# Mobility power law from an exponential band tail: solution key

## Problem and premises

An n-channel amorphous InGaZnO transistor is modelled as a thick film with an exponential band tail of width $kT_0$ = 35 meV at $T$ = 300 K. Find how its mean mobility depends on the gate voltage.

- The film has permittivity $\varepsilon$ and fills $0<x<t$, with the gate insulator at $x=0$ and zero field at the back. The elementary charge is $q>0$. The drain voltage is small, so the Fermi level $E_F$ is constant, and the band edge is $E_c=\text{const}-q\psi(x)$, with $\psi$ the potential.
- The tail density of states, proportional to $e^{E/kT_0}$, is continued over all energies in the Fermi occupation integral. For $a=T_0/T>1$ this integral converges, and shifting its variable by $E_F$ gives the trapped density $n_t$ below, with the constant factors absorbed in $N_t$. The free electrons are nondegenerate, with effective density of states $N_c$:

$$n_t=N_t\,e^{(E_F-E_c)/kT_0},\qquad n_f=N_c\,e^{(E_F-E_c)/kT}=N_c\left(\frac{n_t}{N_t}\right)^{a}.\tag{1}$$

- Trapped charge dominates, $n_f\ll n_t$, and is taken as the whole space charge. Its magnitude per area is $Q=C_{ox}(V_G-V_T)$, with gate capacitance per area $C_{ox}$ and constant threshold $V_T$.
- Free electrons have a constant mobility $\mu_0$ and trapped electrons do not move, so the mean mobility is $\mu=\mu_0Q_{\rm free}/Q$.
- "Thick" means $t\gg x_0$, where $x_0=2\varepsilon kT_0/(qQ)$.

The assumed model parameters are $t$ = 200 nm, $\varepsilon/\varepsilon_0$ = 10, $C_{ox}$ = 20 nF/cm², $N_t$ = 1 × 10²⁰ cm⁻³, $N_c$ = 5 × 10¹⁸ cm⁻³ and $\mu_0$ = 10 cm²/(V s).

## 1. Wrong attempt

**This attempt is wrong, and so is its answer.**

Spread the induced charge evenly through the film:

$$n_t=\frac{Q}{qt}.\tag{W1}$$

Equation (1) then gives the free charge per area,

$$Q_{\rm free}=qtN_c\left(\frac{Q}{qtN_t}\right)^{a},\tag{W2}$$

and the mean mobility becomes

$$\mu_{\rm w}=\mu_0\frac{N_c}{N_t}\left(\frac{Q}{qtN_t}\right)^{a-1}\propto(V_G-V_T)^{T_0/T-1}\qquad\textbf{(wrong)}.\tag{W3}$$

## 2. The symptom

At fixed $Q$, (W3) varies as $t^{1-a}$ and tends to zero as the film is thickened. The gate attracts the electrons to the interface, so a mobility that is destroyed by adding material far from the gate calls for a check of the electrostatics.

By Gauss's law, the uniform charge produces the field $(Q/\varepsilon)(1-x/t)$. The potential therefore falls across the film by $\Delta\psi=Qt/(2\varepsilon)$, and (1) requires

$$\ln\frac{n_t(0)}{n_t(t)}=\frac{q\,\Delta\psi}{kT_0}=\frac{t}{x_0}.\tag{2}$$

A uniform density needs this logarithm to be near zero. In the model it is already 19.4 at $V_G-V_T$ = 3 V. The attempt contradicts its own starting point.

## 3. The faulty line

The fault is **(W1)**; the later lines follow correctly from it. By (2), a uniform density is consistent for $t\ll x_0$, the opposite of a thick channel. Replacing $t$ by some smaller fixed thickness leaves the exponent in (W3) unchanged. The depth of the charge layer has to come from Poisson's equation.

## 4. Mended derivation

Treat the thick film as a half-space in which the field and $n_t$ vanish as $x\to\infty$. Poisson's equation and the derivative of (1) are

$$\varepsilon\psi''=qn_t,\qquad n_t'=\frac{q}{kT_0}\,n_t\psi'.\tag{3}$$

Multiply the first by $\psi'$, use the second, and integrate from infinity:

$$\tfrac12\varepsilon\psi'^2=kT_0\,n_t.\tag{4}$$

Gauss's law gives $Q=-\varepsilon\psi'(0)$, so the surface density is

$$n_t(0)=\frac{Q^2}{2\varepsilon kT_0}=\frac{Q}{qx_0}.\tag{5}$$

Insert the negative root $\psi'=-\sqrt{2kT_0n_t/\varepsilon}$ of (4) into the second of equations (3). This gives $(n_t^{-1/2})'=q/\sqrt{2\varepsilon kT_0}$, and hence

$$n_t(x)=\frac{n_t(0)}{(1+x/x_0)^2}.\tag{6}$$

The layer has the depth $x_0\propto1/Q$. Raising the gate voltage both adds charge and compresses it, so the surface density grows as $Q^2$, whereas (W1) makes it grow as $Q$.

By (1) and (6), the free density falls as $(1+x/x_0)^{-2a}$, so

$$Q_{\rm free}=q\int_0^\infty n_f\,dx=\frac{qx_0N_c}{2a-1}\left(\frac{n_t(0)}{N_t}\right)^{a}.\tag{7}$$

Divide by $Q=qx_0n_t(0)$ and use (5):

$$\boxed{\mu=\frac{\mu_0}{2a-1}\,\frac{N_c}{N_t}\left[\frac{C_{ox}^2(V_G-V_T)^2}{2\varepsilon kT_0N_t}\right]^{a-1}\propto(V_G-V_T)^{2(T_0/T-1)}}\tag{8}$$

The film thickness no longer appears, which removes the symptom.

## 5. Size of the error

With $kT$ = 25.85 meV, $a$ = 1.354. The correct exponent is $\gamma=2(a-1)$ = **0.708**; the attempt gives half of it, **0.354**.

Dividing (8) by (W3) gives

$$\frac{\mu}{\mu_{\rm w}}=\frac{1}{2a-1}\left(\frac{t}{x_0}\right)^{a-1}.\tag{9}$$

The model's values are:

| $V_G-V_T$ (V) | $x_0$ (nm) | $\mu$ (cm²/(V s)) | $\mu_{\rm w}$, wrong (cm²/(V s)) | $\mu/\mu_{\rm w}$ |
|---|---|---|---|---|
| 3 | 10.3 | 0.0401 | 0.0240 | 1.67 |
| 6 | 5.16 | 0.0655 | 0.0307 | 2.14 |
| 12 | 2.58 | 0.107 | 0.0392 | 2.73 |

The premises of a thick film, dominant trapped charge and nondegeneracy are met over this range. The ratio $x_0/t$ is largest in the first row, at 0.052. The ratios $n_f/n_t$ and $n_f/N_c$ are largest at the surface in the last row, at 0.018 and 0.021.

The attempt underestimates the mobility in each row, by a factor that grows with the gate voltage. From the first row to the last, the mobility rises by a factor of 2.67, whereas the attempt predicts 1.63.

The correct mobility (8) climbs twice as steeply as the attempt (W3) when both are plotted against $V_G-V_T$ on logarithmic axes, with slope 0.708 against 0.354. Thickening the film from 200 nm to 800 nm, with the other parameters fixed, lowers the wrong line without changing its slope. The correct line is the same for both films.

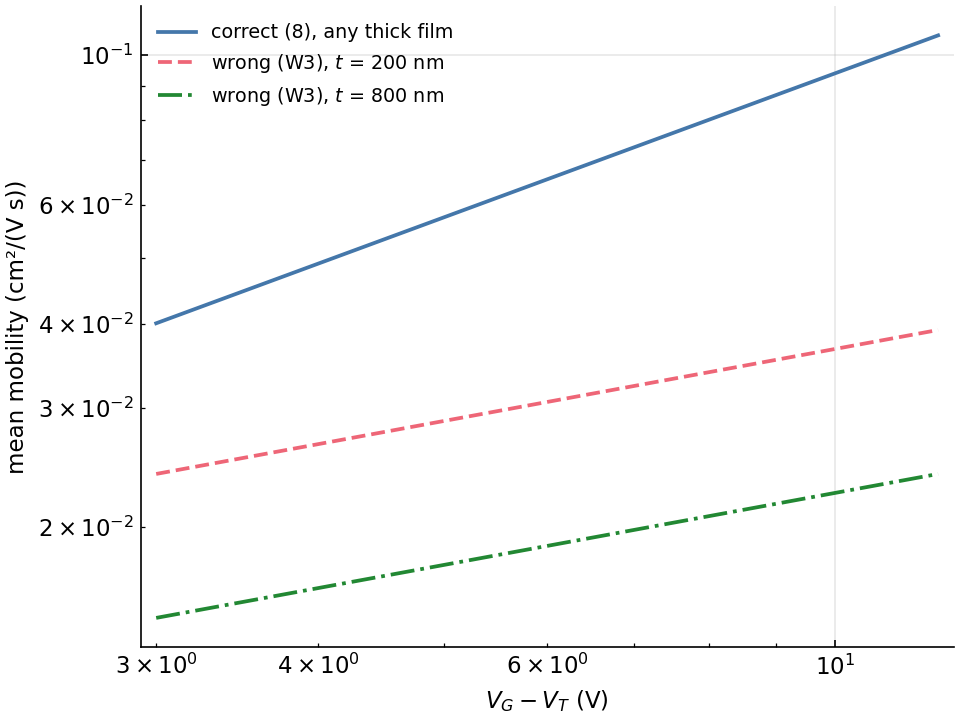

The slip also spoils the extraction of the tail width. Reading the correct slope $\gamma$ of $\ln\mu$ against $\ln(V_G-V_T)$ with (W3) yields an apparent width $kT(1+\gamma)=2kT_0-kT$ = 44.1 meV. This is 26 % above the model's 35 meV.